# Thermally stimulated luminescence: first- and second-order glow curves

## Premises and conventions

An insulating crystal contains one kind of electron trap, with density $N$ and depth $E>0$ below the conduction band. At time $t$ the traps hold $n$ electrons per volume, the conduction band holds $n_c$, and recombination centres hold $m$ holes. Charge neutrality gives $m=n+n_c$. A trapped electron escapes at the rate

$$p(T)=s\,e^{-E/kT},$$

where $s$ is the frequency factor and $k$ is Boltzmann's constant. Free electrons are retrapped with coefficient $A_n$ and recombine with coefficient $A_m$. The quantities $E$, $s$, $A_n$ and $A_m$ are independent of temperature, and each recombination emits one photon. The emission rate per volume is therefore $I=A_m m n_c$.

The sample is heated linearly, $T=T_0+bt$ with $b>0$, from the filling $n(T_0)=n_0$.

## From the rate equations to the two orders

The balance of electrons reads

$$\frac{dn}{dt}=-pn+A_n(N-n)n_c,$$

$$\frac{dn_c}{dt}=pn-A_n(N-n)n_c-A_m m n_c .$$

Assume quasi-equilibrium: $n_c\ll n$ and $|dn_c/dt|\ll A_m m n_c$. The first condition gives $m\simeq n$. The second allows $dn_c/dt$ to be dropped, so that

$$n_c=\frac{pn}{A_n(N-n)+A_m n}.$$

Adding the two rate equations gives $I=-dn/dt-dn_c/dt\simeq-dn/dt$. Hence

$$I=-\frac{dn}{dt}=p\,n\,\frac{A_m n}{A_n(N-n)+A_m n}. \tag{1}$$

**First order (Randall–Wilkins).** If retrapping is weak, $A_n(N-n)\ll A_m n$, the fraction in (1) becomes 1 and

$$I=-\frac{dn}{dt}=s\,n\,e^{-E/kT}. \tag{2}$$

**Second order (Garlick–Gibson).** If retrapping is strong, $A_n(N-n)\gg A_m n$, and the traps are sparsely filled, $n\ll N$, the denominator becomes $A_nN$. Then

$$I=-\frac{dn}{dt}=s'n^2e^{-E/kT},\qquad s'=\frac{sA_m}{A_nN}. \tag{3}$$

Equation (3) also follows from (1) at any filling when $A_n=A_m$, because the denominator is then $A_mN$. In that case $s'=s/N$.

## Integration under linear heating

Since $dt=dT/b$, both orders involve the integral

$$J(T)=\int_{T_0}^{T}e^{-E/kT'}\,dT'=H(T)-H(T_0),$$

$$H(T)=T e^{-E/kT}+\frac{E}{k}\,\mathrm{Ei}\!\left(-\frac{E}{kT}\right).$$

Here $\mathrm{Ei}(u)=\int_{-\infty}^{u}e^{v}\,dv/v$ for $u<0$. The closed form is verified by differentiation: the first term of $H$ gives $(1+E/kT)e^{-E/kT}$, and the second gives $-(E/kT)e^{-E/kT}$.

In first order, $dn/n=-(s/b)e^{-E/kT}dT$. Integration and insertion into (2) give

$$I=n_0s\,e^{-E/kT}\exp\!\left[-\frac{s}{b}J(T)\right]. \tag{4}$$

In second order, $-dn/n^2=(s'/b)e^{-E/kT}dT$, so $1/n=1/n_0+(s'/b)J$. With $s_0=s'n_0$,

$$I=\frac{n_0s_0\,e^{-E/kT}}{[1+F(T)]^2},\qquad F(T)=\frac{s_0}{b}J(T). \tag{5}$$

## Position of the peak

**First order.** The logarithmic derivative of (4) is

$$\frac{d\ln I}{dT}=\frac{E}{kT^2}-\frac{s}{b}e^{-E/kT}.$$

The first term falls with $T$ and the subtracted term rises, so the derivative changes sign at most once, from positive to negative. If it is positive at $T_0$, there is one maximum, at

$$\boxed{\frac{bE}{kT_m^2}=s\,e^{-E/kT_m}}. \tag{6}$$

The initial filling $n_0$ has cancelled: it scales the curve without moving it.

**Second order.** From (5),

$$\frac{d\ln I}{dT}=\frac{E}{kT^2}-\frac{2(s_0/b)e^{-E/kT}}{1+F(T)}.$$

Multiplication by the positive factor $(kT^2/E)(b/s_0)(1+F)$ turns the right side into $b/s_0-Q(T)$, where

$$Q(T)=\frac{2kT^2}{E}e^{-E/kT}-J(T).$$

The peak therefore satisfies

$$\boxed{Q(T_m)=\frac{b}{s_0}=\frac{b}{s'n_0}}. \tag{7}$$

Differentiation gives

$$\frac{dQ}{dT}=\left(2+\frac{4kT}{E}-1\right)e^{-E/kT}=\left(1+\frac{4kT}{E}\right)e^{-E/kT}>0 .$$

Thus $Q$ increases. It does so without bound, because its slope stays above $e^{-E/kT_0}$. If $Q(T_0)<b/s_0$, equation (7) has one solution, and it is a maximum of $I$. Raising $n_0$ lowers the right side of (7), so $T_m$ falls.

## Shape of the peak

Measure temperature from the peak of the curve considered by

$$x=\frac{E(T-T_m)}{kT_m^2},\qquad \varepsilon=\frac{kT_m}{E}.$$

Then $T=T_m(1+\varepsilon x)$, and the Boltzmann factor relative to its value at the peak is

$$w(x)=e^{E/kT_m-E/kT}=\exp\!\left(\frac{x}{1+\varepsilon x}\right).$$

Define $A(x)=\int_0^x w(u)\,du$. A change of variable gives

$$J(T)-J(T_m)=\frac{kT_m^2}{E}e^{-E/kT_m}A(x).$$

In first order, (6) turns $(s/b)[J(T)-J(T_m)]$ into $A(x)$. In second order, the vanishing derivative at the peak gives $1+F(T_m)=2(s_0/b)(kT_m^2/E)e^{-E/kT_m}$, so that $1+F(T)=[1+F(T_m)][1+A(x)/2]$. Therefore

$$\frac{I}{I_m}=w\,e^{-A}\ \text{(first order)},\qquad \frac{I}{I_m}=\frac{w}{(1+A/2)^2}\ \text{(second order)}. \tag{8}$$

Within each order the shape depends on $\varepsilon$ alone.

Let $T_1<T_m<T_2$ be the half-height temperatures, with $T_1>T_0$, and let $x_1<0<x_2$ be the corresponding values of $x$. The shape factor is

$$\mu=\frac{T_2-T_m}{T_2-T_1}=\frac{x_2}{x_2-x_1}.$$

For $\varepsilon\to0$, $w\to e^x$ and $A\to e^x-1$. The first-order curve becomes $\exp(1+x-e^x)$. Its half-height condition $1+x-e^x=-\ln2$ has the roots $x_1=$ −1.46 and $x_2=$ 0.985, which give $\mu=$ 0.403. The second-order curve becomes $1/\cosh^2(x/2)$, which is even in $x$, so $\mu=1/2$. At finite $\varepsilon$ the half-height points follow from (8).

## Initial rise

Define the apparent energy $E_{\rm app}=-d\ln I/d(1/kT)=kT^2\,d\ln I/dT$. The derivatives found above give

$$E_{\rm app}=E-kT^2\frac{s}{b}e^{-E/kT}\ \text{(first)},\qquad E_{\rm app}=E-\frac{2kT^2(s_0/b)e^{-E/kT}}{1+F(T)}\ \text{(second)}. \tag{9}$$

Inserting the peak conditions yields

$$1-\frac{E_{\rm app}}{E}=\left(\frac{T}{T_m}\right)^2w\ \text{(first)},\qquad 1-\frac{E_{\rm app}}{E}=\left(\frac{T}{T_m}\right)^2\frac{w}{1+A/2}\ \text{(second)}.$$

Below the peak, $u<0$ and $0<1+\varepsilon u<1$, so $u/(1+\varepsilon u)<u$. Hence $-1<A<0$ and $1+A/2>1/2$. Both deviations are thus smaller than $2(T/T_m)^2w$. When $E/kT-E/kT_m\gg1$, $w$ is small, and a plot of $\ln I$ against $1/kT$ has slope $-E$ in both orders.

## Numerical illustration: an oxide trap with a peak at 110 °C

Consider a model silicon dioxide layer with one electron trap. Its first-order peak is assumed to lie at $T_m=$ 383.15 K. The other assumed parameters are $E=$ 0.9 eV, $b=$ 1 K/s and $T_0=$ 293 K. Equation (6) then fixes the frequency factor:

$$s=\frac{bE}{kT_m^2}e^{E/kT_m}.$$

This gives $s=$ 4.90 × 10¹⁰ s⁻¹, and $\varepsilon=$ 0.0367.

For second order, keep $E$, $s$, $b$ and $T_0$ and set $A_n=A_m$, so that $s_0=s\,n_0/N$. Equation (7) gives the peak temperatures for a full trap and for an assumed filling $n_0/N=$ 0.1:

| Order | $n_0/N$ | $T_m$ (K) |
|---|---|---|
| first | any | 383.15 |
| second | 1 | 382.3 |
| second | 0.1 | 414.7 |

Reducing the filling moves the second-order peak up by 32.4 K, while the first-order peak stays in place.

How do the kinetic order and the initial filling change the whole glow curve? The plot shows $I/n_0$ from (4) and (5) against temperature, with $E=$ 0.9 eV, $b=$ 1 K/s, $T_0=$ 293 K and the value of $s$ found above held fixed. For a full trap the second-order curve peaks close to the first-order one but is lower and has a longer high-temperature tail, whereas at $n_0/N=$ 0.1 the second-order peak is clearly shifted to higher temperature and lower still.

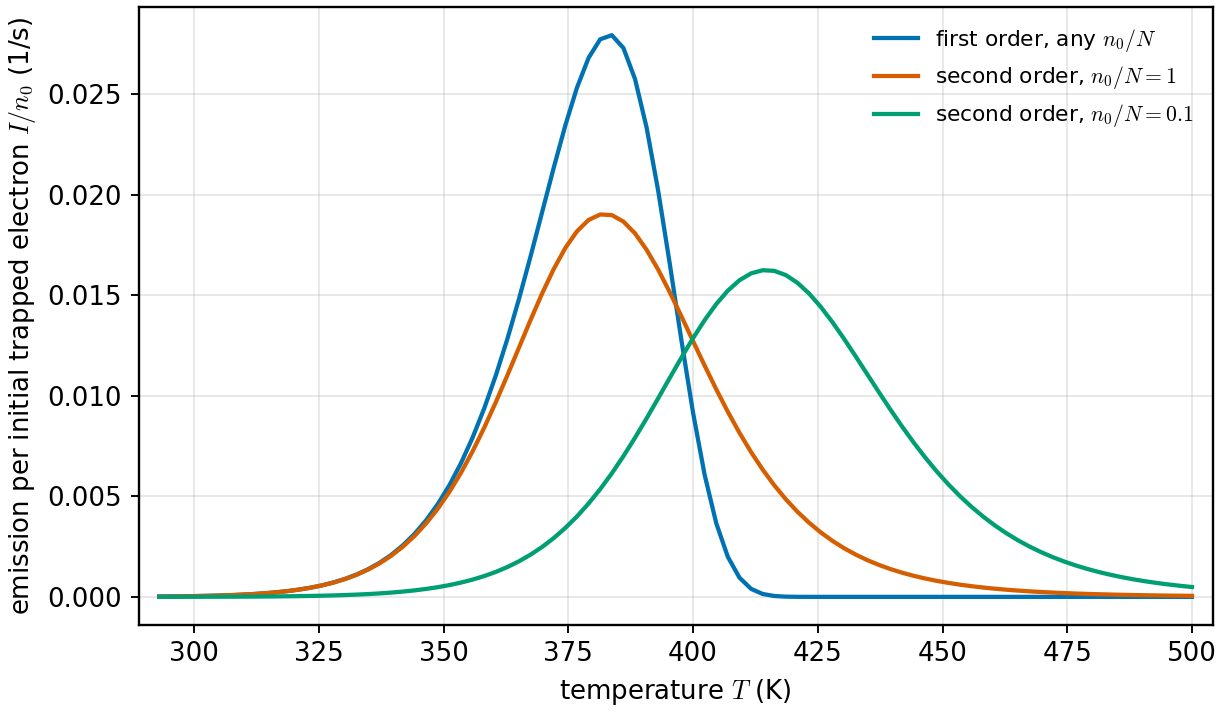

At the stated $\varepsilon$, the half-height points of (8) give $\mu=$ 0.420 for first order and $\mu=$ 0.520 for second order.

At an assumed temperature of 330 K on the rising side, (9) gives $E_{\rm app}=$ 0.892 eV for first order and 0.884 eV for second order with a full trap. The shortfalls from $E$ are 0.92 % and 1.8 %.